# Subthreshold swing with a band tail: range of the simple formulas

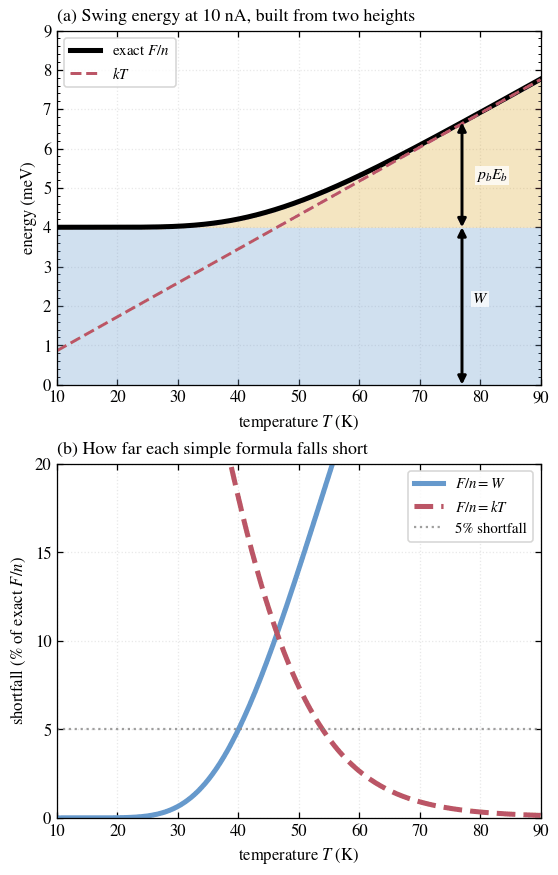

In a long n-channel silicon transistor with an exponential band tail of width $W$, the subthreshold swing is $(\ln 10/q)\,m\,F/n$, plus a small channel-charge term. Here $m$ is the capacitive body factor, $n$ the electron sheet density at the source, and $F$ the integral of $n$ over the Fermi level up to its source value $\mu$. The example is a model calculation for a thin-film device at 10 nA, with $W=4$ meV chosen as a typical value.

The exact energy is $F/n=W+p_bE_b$, where $p_b$ is the fraction of electrons above the band edge and $E_b$ their mean energy there. It has two simple limits, both lower bounds. The dotted line in panel (b) sets their ranges for a 5% tolerance:

- **$F/n=W$:** from 10 K, the lowest temperature drawn, to about 40 K.
- **$F/n=kT$:** from about 54 K to 90 K, the highest drawn.

Between these ranges, taking the larger of $W$ and $kT$ leaves a shortfall no greater than the height at which the curves cross. The crossing lies at $T=W/k$, where for $\mu$ well below the band edge

$$\text{shortfall}\simeq\frac{W}{|\mu|+2W}.$$

With $\mu=-30.4$ meV, measured from the edge, this reproduces the plotted height. A lower current moves $\mu$ deeper and lowers the crossing, but only slowly.

Agreement with $kT$ does not imply an empty tail. At the arrows in panel (a), the lower height, $W$, exceeds the upper one, yet their sum almost meets the dashed line. In this warm regime $p_b\simeq1-W/kT$ and $E_b\simeq kT$, so the tail's contribution is offset by the reduced band share. At 77 K, about 60% of the electrons are still in the tail.

These ranges assume equal mobility in tail and band. If the tail electrons are immobile, the low-temperature limit $F/n=W$ no longer determines the swing.